# Product ratio of two exchanging conformers at any exchange rate

## 1. Premises and conventions

Model system: a precursor molecule carrying a monosubstituted cyclohexane ring is adsorbed on a gate oxide. The ring has two chair conformers, A (substituent axial) and B (substituent equatorial). Ring inversion exchanges them. A reaction with a surface site traps each conformer as its own product:

$$
P_A \xleftarrow{\;k_A\;} A \;\underset{k_{BA}}{\overset{k_{AB}}{\rightleftharpoons}}\; B \xrightarrow{\;k_B\;} P_B .
$$

Premises:

1. Every step is first order in the conformer it consumes.
2. The four rate constants are positive and constant in time. This presumes a fixed temperature and a fixed density of trapping sites.
3. Trapping is irreversible and pins the ring, so $P_A$ and $P_B$ do not interconvert.
4. There is no other gain or loss of molecules, desorption included.
5. No product is present at $t=0$.

Conventions:

- $a(t), b(t), p_A(t), p_B(t)$ are amounts divided by the initial amount of A plus B. Hence $a_0+b_0=1$, with $a_0=a(0)$ and $b_0=b(0)$.
- $k_{AB}$ belongs to A → B, and $k_{BA}$ to B → A.
- $K=k_{AB}/k_{BA}$ is the ratio $b/a$ at equilibrium of the exchange alone.
- $k_{\rm ex}=k_{AB}+k_{BA}$ is the relaxation rate of the exchange alone.
- $r=p_B(\infty)/p_A(\infty)$ is the final product ratio.

## 2. Rate equations and decay of the reactants

The premises give

$$
\dot a=-(k_{AB}+k_A)\,a+k_{BA}\,b,\qquad
\dot b=k_{AB}\,a-(k_{BA}+k_B)\,b,
$$

$$
\dot p_A=k_A\,a,\qquad \dot p_B=k_B\,b .
$$

Abbreviate the total loss constants as

$$
\alpha=k_{AB}+k_A,\qquad \beta=k_{BA}+k_B .
$$

The reactant equations are $\dot{\mathbf x}=M\mathbf x$ with

$$
\mathbf x=\begin{pmatrix}a\\ b\end{pmatrix},\qquad
M=\begin{pmatrix}-\alpha&k_{BA}\\ k_{AB}&-\beta\end{pmatrix}.
$$

The determinant of $M$ is

$$
D=\alpha\beta-k_{AB}k_{BA}=k_{AB}k_B+k_Ak_{BA}+k_Ak_B>0 .
$$

The eigenvalues of $M$ solve $\mu^2+(\alpha+\beta)\mu+D=0$. They are $\mu_\pm=-m\pm\delta$ with

$$
m=\frac{\alpha+\beta}{2},\qquad
\delta=\sqrt{\left(\frac{\alpha-\beta}{2}\right)^2+k_{AB}k_{BA}} .
$$

Since $k_{AB}k_{BA}>0$, $\delta$ is real and positive. Since

$$
m^2-\delta^2=\alpha\beta-k_{AB}k_{BA}=D>0,
$$

we have $0<\delta<m$, and both eigenvalues are negative. Therefore $a$ and $b$ are sums of two decaying exponentials. They vanish as $t\to\infty$, and their time integrals converge.

## 3. Integration over all time

Define

$$
I_A=\int_0^\infty a\,dt,\qquad I_B=\int_0^\infty b\,dt .
$$

Integrate the reactant equations from $0$ to $\infty$. The left sides become $-a_0$ and $-b_0$, because $a(\infty)=b(\infty)=0$. After a change of sign,

$$
\alpha I_A-k_{BA}I_B=a_0,\qquad
-k_{AB}I_A+\beta I_B=b_0 .
$$

To eliminate $I_B$, multiply the first equation by $\beta$ and the second by $k_{BA}$, then add:

$$
D\,I_A=\beta a_0+k_{BA}b_0=k_{BA}(a_0+b_0)+k_Ba_0=k_{BA}+k_Ba_0 .
$$

To eliminate $I_A$, multiply the first equation by $k_{AB}$ and the second by $\alpha$, then add:

$$
D\,I_B=k_{AB}a_0+\alpha b_0=k_{AB}(a_0+b_0)+k_Ab_0=k_{AB}+k_Ab_0 .
$$

Integrating the product equations gives the final yields:

$$
p_A(\infty)=k_AI_A=\frac{k_A(k_{BA}+k_Ba_0)}{D},\qquad
p_B(\infty)=k_BI_B=\frac{k_B(k_{AB}+k_Ab_0)}{D}.
$$

Conservation check: the numerators add to

$$
k_Ak_{BA}+k_Bk_{AB}+k_Ak_B(a_0+b_0)=D,
$$

so the yields add to 1.

## 4. Ratio for an arbitrary start

Dividing the yields cancels $D$:

$$
\boxed{\,r=\frac{k_B\,(k_{AB}+k_A\,b_0)}{k_A\,(k_{BA}+k_B\,a_0)}\,},\qquad a_0+b_0=1 .
$$

Raising $b_0$ raises the numerator and, through $a_0=1-b_0$, lowers the denominator. Thus $r$ increases with $b_0$. Its extremes belong to the pure starts:

$$
r_{\text{all A}}=\frac{k_Bk_{AB}}{k_A(k_{BA}+k_B)},\qquad
r_{\text{all B}}=\frac{k_B(k_{AB}+k_A)}{k_Ak_{BA}} .
$$

## 5. Ratio for an equilibrated start

Let the exchange reach equilibrium before trapping begins at $t=0$. Then $k_{AB}a_0=k_{BA}b_0$. With $a_0+b_0=1$,

$$
a_0=\frac{k_{BA}}{k_{\rm ex}},\qquad b_0=\frac{k_{AB}}{k_{\rm ex}} .
$$

The two brackets of the general ratio become

$$
k_{AB}+k_Ab_0=\frac{k_{AB}}{k_{\rm ex}}(k_{\rm ex}+k_A),\qquad
k_{BA}+k_Ba_0=\frac{k_{BA}}{k_{\rm ex}}(k_{\rm ex}+k_B).
$$

Their quotient carries the factor $k_{AB}/k_{BA}=K$, so

$$
\boxed{\,r_{\rm eq}=K\,\frac{k_B}{k_A}\;\frac{k_{AB}+k_{BA}+k_A}{k_{AB}+k_{BA}+k_B}\,}.
$$

## 6. Limits, bounds and a criterion

**Fast exchange.** Hold $K$, $k_A$, $k_B$ and the start fixed. Write

$$
k_{AB}=\frac{K k_{\rm ex}}{1+K},\qquad k_{BA}=\frac{k_{\rm ex}}{1+K}.
$$

Dividing both brackets of the general ratio by $k_{\rm ex}$ gives

$$
r=\frac{k_B}{k_A}\,
\frac{K/(1+K)+k_Ab_0/k_{\rm ex}}{1/(1+K)+k_Ba_0/k_{\rm ex}}
\;\xrightarrow[k_{\rm ex}\to\infty]{}\;K\frac{k_B}{k_A}\equiv r_{\rm CH}.
$$

This is the Curtin–Hammett ratio. The initial composition has dropped out.

**Kinetic quenching.** For $k_{\rm ex}\to0$ at fixed $k_A$, $k_B$ and $a_0>0$,

$$
r\to\frac{k_Bk_Ab_0}{k_Ak_Ba_0}=\frac{b_0}{a_0}.
$$

Each conformer is trapped where it started. For the equilibrated start, $b_0/a_0=K$.

**Bounds.** From the equilibrated result,

$$
\frac{r_{\rm eq}}{r_{\rm CH}}-1=\frac{k_A-k_B}{k_{\rm ex}+k_B},\qquad
\frac{r_{\rm eq}}{K}-1=\frac{k_{\rm ex}(k_B-k_A)}{k_A(k_{\rm ex}+k_B)} .
$$

For $k_A\ne k_B$ the right sides have opposite signs, so $r_{\rm eq}$ lies between $r_{\rm CH}$ and $K$. For $k_A=k_B$ all three coincide. The passage between the limits is monotonic, because at fixed $K$, $k_A$, $k_B$

$$
\frac{dr_{\rm eq}}{dk_{\rm ex}}=K\frac{k_B}{k_A}\,\frac{k_B-k_A}{(k_{\rm ex}+k_B)^2}
$$

has one sign for all $k_{\rm ex}>0$.

**Criterion.** For an equilibrated start, the Curtin–Hammett ratio holds within a relative deviation $\varepsilon$, measured relative to $r_{\rm CH}$, if and only if

$$
|k_A-k_B|\le\varepsilon\,(k_{\rm ex}+k_B).
$$

## 7. Second route: the explicit time course

Put $M=-m\,\mathbb 1+N$, with

$$
N=\begin{pmatrix}-\eta&k_{BA}\\ k_{AB}&\eta\end{pmatrix},\qquad
\eta=\frac{\alpha-\beta}{2}.
$$

Direct multiplication gives $N^2=(\eta^2+k_{AB}k_{BA})\mathbb 1=\delta^2\mathbb 1$. In the exponential series of $Nt$, the even powers therefore sum to $\cosh(\delta t)\,\mathbb 1$ and the odd powers to $N\sinh(\delta t)/\delta$. Since $\mathbb 1$ commutes with $N$,

$$
e^{Mt}=e^{-mt}\left[\cosh(\delta t)\,\mathbb 1+\frac{\sinh(\delta t)}{\delta}N\right].
$$

Applied to the initial composition:

$$
a(t)=e^{-mt}\left[a_0\cosh\delta t+(k_{BA}b_0-\eta a_0)\frac{\sinh\delta t}{\delta}\right],
$$

$$
b(t)=e^{-mt}\left[b_0\cosh\delta t+(k_{AB}a_0+\eta b_0)\frac{\sinh\delta t}{\delta}\right].
$$

Because $m>\delta$, the required integrals exist:

$$
\int_0^\infty e^{-mt}\cosh\delta t\,dt=\frac{m}{m^2-\delta^2}=\frac mD,\qquad
\int_0^\infty e^{-mt}\frac{\sinh\delta t}{\delta}\,dt=\frac1{m^2-\delta^2}=\frac1D .
$$

With $m+\eta=\alpha$ and $m-\eta=\beta$,

$$
I_B=\frac{k_{AB}a_0+\alpha b_0}{D},\qquad I_A=\frac{\beta a_0+k_{BA}b_0}{D},
$$

in agreement with Section 3.

**Early products.** For $a_0>0$, both product amounts start from zero, and their ratio tends to the ratio of their initial rates:

$$
\lim_{t\to0^+}\frac{p_B(t)}{p_A(t)}=\frac{k_Bb_0}{k_Aa_0}.
$$

For an equilibrated start this equals $r_{\rm CH}$ at any exchange rate. The later change comes from the drift of the reactant ratio. At $t=0$ the exchange terms cancel, so $\dot a=-k_Aa_0$ and $\dot b=-k_Bb_0$. Hence

$$
\left.\frac{d}{dt}\frac ba\right|_{t=0}
=\frac{b_0}{a_0}\left(\frac{\dot b}{b_0}-\frac{\dot a}{a_0}\right)
=K(k_A-k_B).
$$

If A is trapped faster, the remaining reactant first becomes richer in B.

## 8. Rate constants from free energies

Let $G_A,G_B$ be the molar standard free energies of the conformers. Let $G^\ddagger_{\rm ex},G^\ddagger_A,G^\ddagger_B$ be those of the transition states for ring inversion, trapping of A and trapping of B. Transition-state theory with transmission coefficient 1 gives, for a step from conformer $i$ through transition state $j$,

$$
k=\nu\,e^{-(G_j^\ddagger-G_i)/RT},\qquad \nu=\frac{RT}{N_Ah}.
$$

Both directions of ring inversion share $G^\ddagger_{\rm ex}$, which cancels in

$$
K=\frac{k_{AB}}{k_{BA}}=e^{-(G_B-G_A)/RT}.
$$

The ratio of trapping constants is

$$
\frac{k_B}{k_A}=e^{-[(G_B^\ddagger-G_B)-(G_A^\ddagger-G_A)]/RT}.
$$

In the product the conformer energies cancel:

$$
r_{\rm CH}=K\frac{k_B}{k_A}=e^{-(G_B^\ddagger-G_A^\ddagger)/RT}.
$$

The fast-exchange ratio thus depends on the trapping transition states, whereas the quenched ratio $K$ depends on the conformers.

## 9. Illustration: low-temperature trapping of the chairs

Take the adsorbed precursor of Section 1 at 160 K, with an equilibrated start. The free energies below are assumed model parameters, with $G_A=0$ as reference.

| Quantity | Value in kJ/mol |
|---|---:|
| $G_B$ | −2 |
| $G^\ddagger_{\rm ex}$ | 40.5 |
| $G^\ddagger_A$ | 39 |
| $G^\ddagger_B$ | 40 |

Let $\lambda$ be the density of trapping sites divided by a reference density, held constant during each run. Trapping is taken as first order in this density, so $k_A=\lambda\kappa_A$ and $k_B=\lambda\kappa_B$. The tabulated trapping energies refer to $\lambda=1$. Section 8 gives:

| Constant | Value in 1/s |
|---|---:|
| $k_{AB}$ | 0.200 |
| $k_{BA}$ | 0.0445 |
| $\kappa_A$ | 0.618 |
| $\kappa_B$ | 0.0648 |

Hence $k_{\rm ex}$ is 0.245 per second. The two limiting ratios are $K$ = 4.50 and $r_{\rm CH}$ = 0.472. The factor $\lambda$ cancels in $r_{\rm CH}$. Fast exchange would favour $P_A$, and quenching would favour $P_B$.

At $\lambda=1$ the boxed result of Section 5 gives

$$
r_{\rm eq}=r_{\rm CH}\,\frac{k_{\rm ex}+\kappa_A}{k_{\rm ex}+\kappa_B},
$$

which evaluates to 1.31. The final fraction of $P_B$ is $r_{\rm eq}/(1+r_{\rm eq})$ = 0.568. The major product is $P_B$, opposite to the Curtin–Hammett prediction. The slower of the two exponentials has the decay time $1/(m-\delta)$ = 10.3 s.

The site density, assumed to take the values below, moves the model between its limits:

| $\lambda$ | $r_{\rm eq}$ | $r_{\rm eq}/r_{\rm CH}$ | $r_{\rm eq}/K$ |
|---:|---:|---:|---:|
| 0.01 | 0.482 | 1.02 | 0.107 |
| 1 | 1.31 | 2.79 | 0.292 |
| 100 | 4.35 | 9.23 | 0.967 |

For a permitted relative deviation $\varepsilon$ = 0.05 from $r_{\rm CH}$, insert $k_A=\lambda\kappa_A$ and $k_B=\lambda\kappa_B$ into the criterion of Section 6. Here $\kappa_A-\kappa_B>\varepsilon\kappa_B$, so solving for $\lambda$ gives

$$
\lambda\le\frac{\varepsilon\,k_{\rm ex}}{\kappa_A-\kappa_B-\varepsilon\kappa_B},
$$

with the right side equal to 0.0222.

Compared with the fast-exchange limit $r_{\rm CH}$ and the quenched limit $K$, the final ratio $r_{\rm eq}$ for an equilibrated start is plotted against $\lambda$, at 160 K and the fixed exchange rate $k_{\rm ex}$ = 0.245 per second. It leaves $r_{\rm CH}$ at low site density and rises steadily towards $K$ over several decades of $\lambda$. The vertical line marks the largest $\lambda$ at which the deviation from $r_{\rm CH}$ stays within $\varepsilon$ = 0.05.

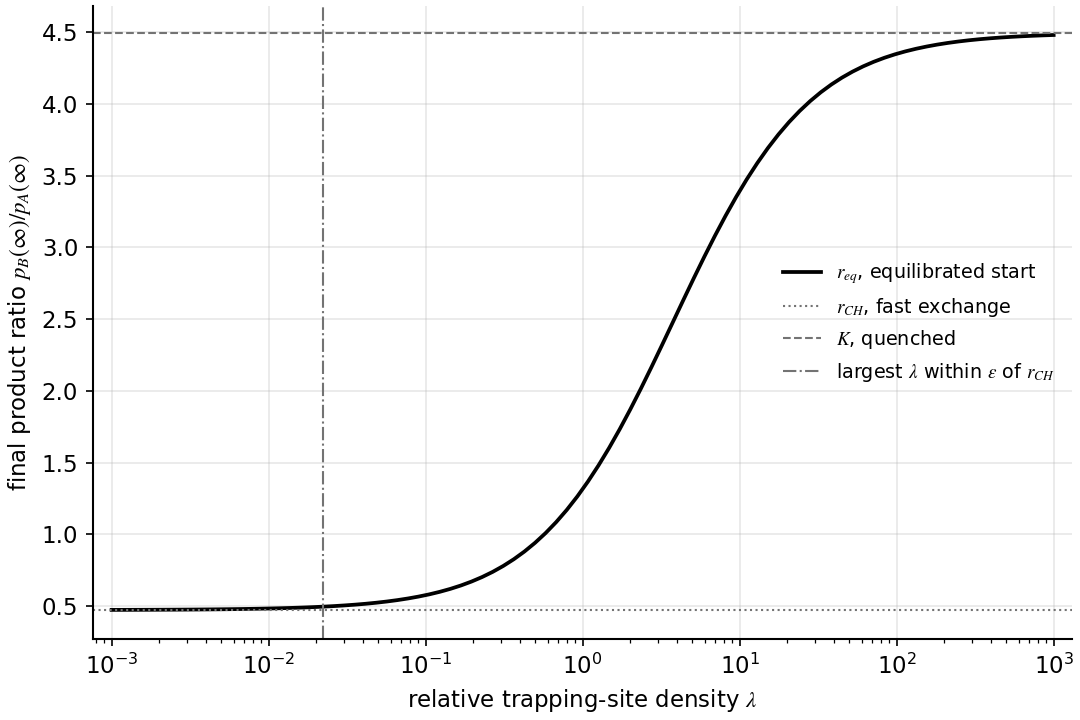

The start matters as well. At $\lambda=1$, a start with all molecules in A gives $r$ = 0.192, and a start with all molecules in B gives $r$ = 1.93. The equilibrated value 1.31 lies between them, as the monotonic dependence on $b_0$ requires.